SOLUTION KEY: RECTIFIED VOLTAGE OF A SPIN-TORQUE DIODE

Question. A model NiFe/Cu/Co spin-valve nanopillar has a NiFe free layer magnetised in its plane and a fixed Co reference layer. It carries the current I(t) = I_rf cos ωt, without dc bias. Derive the dc voltage near resonance by two methods, evaluate it, and state what each method assumes.

Model and conventions [3 marks]

The free layer is a single macrospin with unit vector m, saturation magnetisation Ms and volume Vol. The film lies in the xy plane. The total static in-plane field H > 0 points along x, and M_eff, with H + M_eff > 0, is the effective easy-plane magnetisation. Hence H_eff = (H, 0, −M_eff m_z), and m rests along x.

The reference direction is p = (cos θ, −sin θ, 0), with 0 < θ < π. A small m_y = y therefore increases the angle between m and p by y. A small m_z = z does not change this angle to first order.

With γ > 0 and e > 0, the equation of motion is

dm/dt = −γμ0 m × H_eff + α m × dm/dt + [γ/(Ms Vol sin θ)] [τ_par m × (m × p) + τ_perp m × p].

This fixes the signs of the two torque components. Each is proportional to I, with the dimensionless efficiency

ε_j = (2e/(ħ sin θ)) dτ_j/dI, j = par, perp.

At rest, m × (m × p) = (0, sin θ, 0) and m × p = (0, 0, −sin θ). The torque terms in the y and z equations are thus T_y cos ωt and T_z cos ωt, where

T_y = T0 ε_par, T_z = −T0 ε_perp, T0 = γħ sin θ I_rf/(2e Ms Vol).

Abbreviations:
ω1 = γμ0 H, ω2 = γμ0 (H + M_eff), ω0 = √(ω1ω2),
σ = α(ω1 + ω2)/2 = αγμ0 (H + M_eff/2),
Ω = ω2/ω0 = √(1 + M_eff/H),
x = (ω − ω0)/σ, S = 1/(1 + x²), A = x/(1 + x²).

The resistance R(θ) is ohmic and follows the angle instantaneously. To second order in I_rf,

V_dc = ⟨I(t) (dR/dθ) y(t)⟩, (1)

because the average of I(t)R(θ) at the rest angle is zero.

Result to be shown, to leading order in small α at fixed x:

V_dc = (1/2)(dR/dθ) I_rf² [γħ sin θ/(4e Ms Vol σ)] [ε_par S(ω) − ε_perp √(1 + M_eff/H) A(ω)]. (2)

Method A: complex amplitudes of the linearised equation [6 marks]

Step A1. To first order, the y and z components of m × H_eff are (H + M_eff)z and −Hy. Those of m × dm/dt are −dz/dt and dy/dt. Therefore

dy/dt = −ω2 z − α dz/dt + T_y cos ωt,
dz/dt = ω1 y + α dy/dt + T_z cos ωt.

Step A2. Put y(t) = Re[Y exp(iωt)] and z(t) = Re[Z exp(iωt)]:

iωY + (ω2 + iαω)Z = T_y,
−(ω1 + iαω)Y + iωZ = T_z.

Elimination of Z gives

Y = [iωT_y − (ω2 + iαω)T_z]/D,
D = ω0² − (1 + α²)ω² + 2iσω. (3)

Step A3. Set ω = ω0 + σx and let α → 0 at fixed x. Since σ is proportional to α, D/(2ω0σ) → i − x. Hence

σY → (iT_y − ΩT_z)/[2(i − x)].

With 1/(i − x) = −(x + i)/(1 + x²), the real part is

Re Y = (T_y S + ΩT_z A)/(2σ)
= [T0/(2σ)] (ε_par S − Ωε_perp A).

Step A4. The average of cos ωt · Re[Y exp(iωt)] is (Re Y)/2. Equation (1) becomes V_dc = (1/2) I_rf (dR/dθ) Re Y. Inserting T0 gives equation (2).

Method B: energy loss and ring-down after a kick [6 marks]

Step B1, free orbit. Without damping or torque, dy/dt = −ω2 z and dz/dt = ω1 y. A unit kick along y starts the motion at (y, z) = (1, 0), and a unit kick along z starts it at (0, 1). The subsequent in-plane deflections are

kick along y: y(s) = cos ω0s,
kick along z: y(s) = −Ω sin ω0s.

Step B2, decay rate. Apart from a constant, the magnetic energy at second order is

E = [Ms Vol/(2γ)] (ω1 y² + ω2 z²).

The torque-free equation of motion can be written dm/dt = −γμ0 m × [H_eff − (α/(γμ0)) dm/dt]. Its scalar product with the bracket vanishes, so μ0 H_eff · dm/dt = (α/γ)|dm/dt|². Since dE/dt = −μ0 Ms Vol H_eff · dm/dt,

dE/dt = −(α Ms Vol/γ) |dm/dt|².

On an orbit with y = a cos ω0s, the energy is Ms Vol ω1a²/(2γ), and |dm/dt|² averages to a²ω1(ω1 + ω2)/2. The mean loss rate is therefore α(ω1 + ω2)E = 2σE. Energy is quadratic in amplitude, so the amplitude decays as exp(−σs). To leading order in α the kick responses are

G_y(s) = exp(−σs) cos ω0s,
G_z(s) = −Ω exp(−σs) sin ω0s.

Step B3, superposition. The oscillating torque is a sequence of kicks. In the steady state,

y(t) = ∫₀^∞ [T_y G_y(s) + T_z G_z(s)] cos ω(t − s) ds.

The time average of cos ωt cos ω(t − s) is (1/2) cos ωs, so equation (1) gives

V_dc = (1/2) I_rf (dR/dθ) ∫₀^∞ [T_y G_y(s) + T_z G_z(s)] cos ωs ds.

Step B4, integrals.

∫₀^∞ exp(−σs) cos ω0s cos ωs ds
= (1/2){σ/[σ² + (ω − ω0)²] + σ/[σ² + (ω + ω0)²]},

∫₀^∞ exp(−σs) sin ω0s cos ωs ds
= (1/2){(ω0 + ω)/[σ² + (ω0 + ω)²] − (ω − ω0)/[σ² + (ω − ω0)²]}.

At fixed x the terms containing ω − ω0 grow as 1/σ when α → 0, while those containing ω + ω0 remain bounded. The leading parts are S/(2σ) and −A/(2σ). Hence

V_dc = (1/2) I_rf (dR/dθ) (T_y S + ΩT_z A)/(2σ).

Inserting T_y and T_z again gives equation (2).

Numerical evaluation [3 marks]

The free layer is an elliptic disc with axes 100 nm and 50 nm and thickness 4 nm. Given are H = 5 × 10⁴ A/m, θ = 60° and I_rf = 0.1 mA.

The assumed model parameters are Ms = 8 × 10⁵ A/m, M_eff = 6 × 10⁵ A/m, α = 0.01, ε_par = 0.3 and ε_perp = 0.03. Also assumed are γ = gμ_B/ħ with g = 2, and R(θ) = R_P + ΔR(1 − cos θ)/2 with ΔR = 0.2 ohm. Thus dR/dθ = (ΔR/2) sin θ = 0.0866 ohm per radian.

Resonance frequency: ω0/(2π) = 6.34 GHz.
Full width of S at half maximum: 2σ/(2π) = 0.246 GHz.
Weight of the antisymmetric part: Ω = 3.61.

In-plane amplitude at resonance:
|Y| = [T0/(2σ)] √(ε_par² + Ω²ε_perp²) = 0.0822 rad.

Voltage from equation (2), followed by the value from equation (3) without the small-damping limit:

x = −1: 228 nV; 228 nV
x = 0: 335 nV; 335 nV
x = +1: 107 nV; 110 nV

The two values agree within one part in twenty at each of these three points.

The torque components can be separated from the lineshape. By equation (2), V_dc(−1) + V_dc(+1) = V_dc(0), which contains ε_par alone. The ratio [V_dc(−1) − V_dc(+1)]/V_dc(0) equals Ωε_perp/ε_par, here 0.361.

The voltage changes sign above resonance, at x = 2.77, where the antisymmetric part cancels the symmetric part. The plot shows equation (2) and these two parts against x, with H = 5 × 10⁴ A/m, θ = 60°, I_rf = 0.1 mA, ε_par = 0.3, ε_perp = 0.03 and the other parameters held at the values above. At x = 0 the antisymmetric part vanishes and the voltage equals the symmetric part alone.

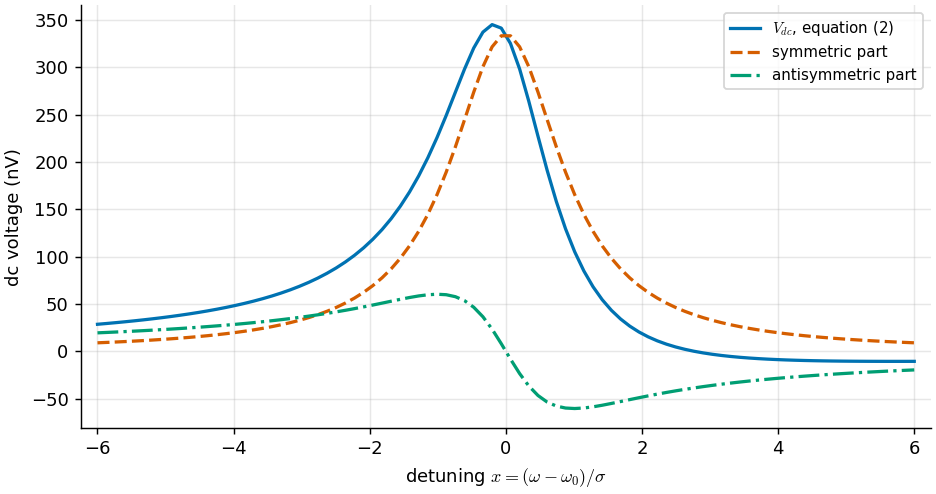

What each route assumes [2 marks]

Both routes assume:
- a macrospin free layer and a fixed in-plane reference layer;
- a static field along x, with no further in-plane anisotropy;
- no dc bias and no rf magnetic field;
- ohmic resistance and torques proportional to the instantaneous current;
- deflections small enough for first-order equations;
- small α, with ω within a fixed number of widths σ of ω0.

Method A assumes a steady harmonic response. It uses small damping in step A3; equation (3) holds for any α > 0 and ω > 0 within the linear model.

Method B assumes that superposition holds and that the initial transient has died away. It uses small damping earlier, in step B2: the orbit keeps its undamped shape during one period, and the energy loss is averaged over that period.